\section*{Premises and conventions}

CoSi is taken in space group $P2_1 3$ with cubic lattice constant $a$. The operation $\{R|\mathbf v\}$ maps $\mathbf r$ to $R\mathbf r+\mathbf v$, and a translation $\mathbf t$ is represented by $e^{-i\mathbf k\cdot\mathbf t}$. At the corner R, $\mathbf k=(\pi/a)(1,1,1)$. The coset representatives are generated by $g_x=\{C_{2x}|\tfrac12,\tfrac12,0\}$, $g_y=\{C_{2y}|0,\tfrac12,\tfrac12\}$, $g_z=\{C_{2z}|\tfrac12,0,\tfrac12\}$ (shifts in units of $a$) and the threefold rotation $c=\{C_3|0\}$, which takes $x\to y\to z\to x$. Small irreps obey $D(R)D(S)=w(R,S)D(RS)$, with $w=w_k$ without spin and $w=w_k w_{\rm spin}$ with spin. Pauli matrices $\sigma_j$ act on spin and $\tau_j$ on the orbital doublet defined below.

\section*{Question 1. Which degeneracies are fixed by symmetry? (6 marks)}

\textbf{Translation factors.} Composition gives
\begin{equation}
g_xg_y=\{E|0,0,-1\}\,g_z,\qquad g_yg_x=\{E|-1,1,0\}\,g_z,\qquad g_x^2=\{E|1,0,0\}.
\end{equation}
The phases are $-1$, $+1$ and $-1$. The other pairs follow by conjugation with $c$, which permutes $g_x,g_y,g_z$ without a phase. A solution is
\begin{equation}
D(g_j)=i\tau_j,\qquad D(c)=-\tfrac12\left[1-i(\tau_x+\tau_y+\tau_z)\right].
\end{equation}
Multiplying $D(c)$ by a cube root of unity gives two more solutions. The three have different nonzero traces at $c$, so they are inequivalent, and $2^2+2^2+2^2=12$ exhausts the little co-group $T$ of order 12. The spinless dimensions are 2, 2, 2.

\textbf{Product with spin.} These matrices equal the spin-$\tfrac12$ rotation matrices up to signs $d(R)=\pm1$. Hence $w_k$ and $w_{\rm spin}$ differ by a change of phase convention. Since $w_{\rm spin}=\pm1$, its square is 1, and $w_kw_{\rm spin}$ can be brought to 1 by the signs $d(R)$. The spinor irreps are then the ordinary irreps of $T$, with dimensions 1, 1, 1, 3.

\textbf{Time reversal.} The vector $2\mathbf k$ is a reciprocal lattice vector, so time reversal $\Theta$ maps R to itself. Wigner's rules for corepresentations give:
\begin{itemize}
\item Without spin, $\Theta^2=+1$. The pseudoreal doublet is doubled and the two complex doublets pair, so every level is fourfold.
\item With spin, $\Theta^2=-1$. The real irreps of dimension 1 and 3 are doubled and the complex singlets pair, so levels are twofold or sixfold.
\end{itemize}

The factors $w$ are pure numbers. These symmetry-required dimensions therefore do not depend on the size of any energy or length.

\section*{Question 2. Set up the scaling problem. (5 marks)}

A spinless fourfold level is $\tau\otimes\mu$, where $\mu$ labels the two paired doublets. Spin makes eight states. The twofold operations reverse two components of $\boldsymbol\tau$ and of $\boldsymbol\sigma$ together, and $\Theta$ reverses $\boldsymbol\tau$, $\boldsymbol\sigma$ and $\boldsymbol\mu$. At R this leaves a constant and the terms $\tau_j\sigma_j$, whose coefficients $c$ makes equal. With $\mathbf q$ measured from R, the spin-independent linear term is likewise $\mathbf q\cdot\boldsymbol\tau$. The model keeps
\begin{equation}
H=u\,\mathbf q\cdot\boldsymbol\tau+\lambda\,\boldsymbol\tau\cdot\boldsymbol\sigma ,\qquad u=\hbar v>0,
\end{equation}
and sets spin-dependent terms linear in $\mathbf q$ and all higher powers of $\mathbf q$ to zero. Energies are measured from the mean of the eight levels.

The dimensions are $[u]=$ energy $\times$ length, $[\lambda]=$ energy and $[q]=$ 1/length. For $\lambda>0$ they form one dimensionless group,
\begin{equation}
x=\frac{uq}{2\lambda}=\frac{q}{q_*},\qquad q_*=\frac{2\lambda}{u}.
\end{equation}
Changing the sign of $\lambda$ inverts the spectrum, because $H_{-\lambda}(\mathbf q)=-H_\lambda(-\mathbf q)$.

Choose the axis of both $\boldsymbol\tau$ and $\boldsymbol\sigma$ along $\mathbf q$. The two parallel states have energies $\lambda\pm uq$. The antiparallel states form a block with diagonal $-\lambda\pm uq$ and off-diagonal element $2\lambda$. Thus
\begin{equation}
E_{1,3}=\lambda(1\pm2x),\qquad E_{2,4}=\lambda\left(-1\pm2\sqrt{1+x^2}\right),
\end{equation}
each doubled by $\mu$. At $x=0$ these are a sixfold level at $\lambda$ and a twofold level at $-3\lambda$, separated by $4\lambda$.

\section*{Question 3. Derive both limits. (6 marks)}

\textbf{Small $x$} (small $q$ or $u$, large $\lambda$). Expanding the root gives
\begin{equation}
E_2=\lambda+\frac{(uq)^2}{4\lambda}+\dots,\qquad E_4=-3\lambda-\frac{(uq)^2}{4\lambda}+\dots
\end{equation}
To first order the sixfold level is two copies of a spin-1 cone, $\lambda+u\,\mathbf q\cdot\mathbf J$, because $\boldsymbol\tau$ projected on the triplet equals $\mathbf J=(\boldsymbol\tau+\boldsymbol\sigma)/2$. The twofold level has no linear term, and its effective mass is
\begin{equation}
m_4=-\frac{2\lambda\hbar^2}{u^2}.
\end{equation}

\textbf{Large $x$} (large $q$ or $u$, small $\lambda$). Now
\begin{equation}
E_2=uq-\lambda+\frac{2\lambda^2}{uq}+\dots,\qquad E_4=-uq-\lambda-\frac{2\lambda^2}{uq}+\dots
\end{equation}
The spinless cones $\pm uq$ return, each split by spin. The splittings are
\begin{equation}
E_1-E_2=2\lambda\left(1+x-\sqrt{1+x^2}\right),\qquad E_3-E_4=2\lambda\left(1-x+\sqrt{1+x^2}\right).
\end{equation}
Their sum is $4\lambda$ at every $x$. The first grows from 0 as $uq$ and approaches $2\lambda-2\lambda^2/(uq)$. The second falls from $4\lambda$ to $2\lambda$.

If $\lambda\to0$ at fixed $q>0$, then $x\to\infty$ and the cones remain. If $q\to0$ at fixed $\lambda$, then $x\to0$ and the $6+2$ pattern remains. At $q=0$ and $\lambda=0$ all eight levels coincide.

\section*{Question 4. Locate the crossover. (4 marks)}

The leading forms of $\sqrt{1+x^2}$, namely 1 and $x$, meet at $x=1$. With the first corrections the condition is
\begin{equation}
1+\frac{x^2}{2}=x+\frac1{2x}\quad\Longleftrightarrow\quad (x-1)(x^2-x+1)=0,
\end{equation}
whose one real root is again $x=1$. The crossovers are therefore
\begin{equation}
q_*=\frac{2\lambda}{u},\qquad \lambda_*=\frac{uq}{2},\qquad u_*=\frac{2\lambda}{q},
\end{equation}
each at fixed values of the other two parameters.

The ratio of the corrected small-$x$ form to the root has derivative $x^3/[2(1+x^2)^{3/2}]>0$, and the large-$x$ ratio is the same function of $1/x$. Using each form on its own side of $x=1$ thus gives its largest relative error at $x=1$:
\begin{equation}
\frac{3}{2\sqrt2}-1,
\end{equation}
or 6.07 per cent of the root.

The lattice constant supplies a second group, $qa$. The truncation in $\mathbf q$ presumes $qa\ll1$, so a large-$x$ regime within the model requires $q_*a=2\lambda a/u\ll1$.

\section*{Question 5. Evaluate the model for CoSi at R. (4 marks)}

Assumed model parameters are $u=$ 0.15 eV nm, $\lambda=$ 10 meV and $a=$ 0.45 nm. The results below belong to this model. The splitting at R is $4\lambda=$ 40.0 meV. The crossover lies at $q_*=$ 0.133 nm$^{-1}$, with $q_*a=$ 0.0600, and the twofold level has $m_4=$ −0.0677 electron masses.

\begin{center}
\begin{tabular}{cccccc}
$q$ (nm$^{-1}$) & $x$ & $E_1$ (meV) & $E_2$ (meV) & $E_3$ (meV) & $E_4$ (meV)\\ \hline
0.03 & 0.225 & 14.50 & 10.50 & 5.50 & -30.50\\
0.133 & 1 & 30.00 & 18.28 & -10.00 & -38.28\\
0.6 & 4.50 & 100.00 & 82.20 & -80.00 & -102.20
\end{tabular}
\end{center}

In the first row the small-$x$ formula gives $E_2=$ 10.51 meV. In the last row the large-$x$ formula gives $E_2=$ 82.22 meV. Both agree with the table to better than one part in a thousand.

Three of the four curves meet at R, while the fourth starts $4\lambda$ below them. Plotted are the energies $E_1$ to $E_4$, each doubled by $\mu$, against $q$ for fixed $u=$ 0.15 eV nm and $\lambda=$ 10 meV, with the crossover $q_*$ marked. Well beyond $q_*$ the curves run as an upper and a lower pair, the two spin-split cones.

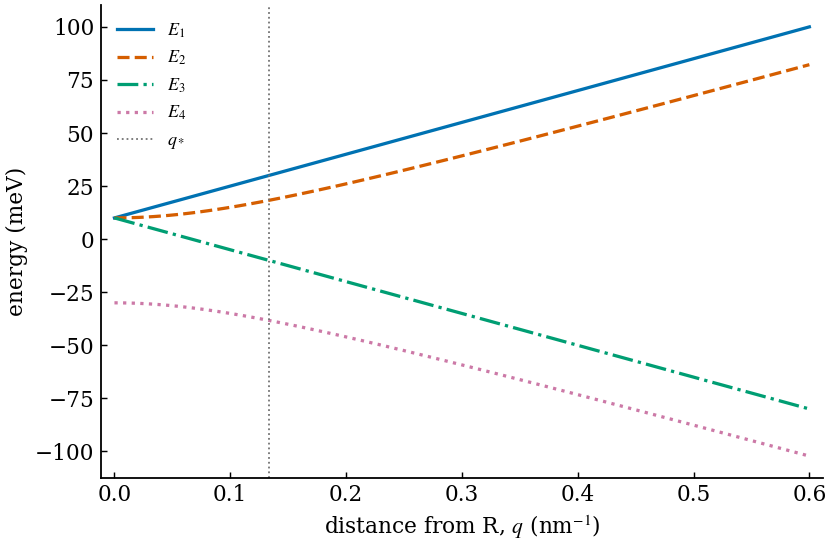

At the last $q$, where $qa=$ 0.270, the other two crossovers are $\lambda_*=$ 45.0 meV and $u_*=$ 0.0333 eV nm. The assumed $\lambda$ lies below the first and the assumed $u$ above the second, so both comparisons place this point on the side of the spin-split cones.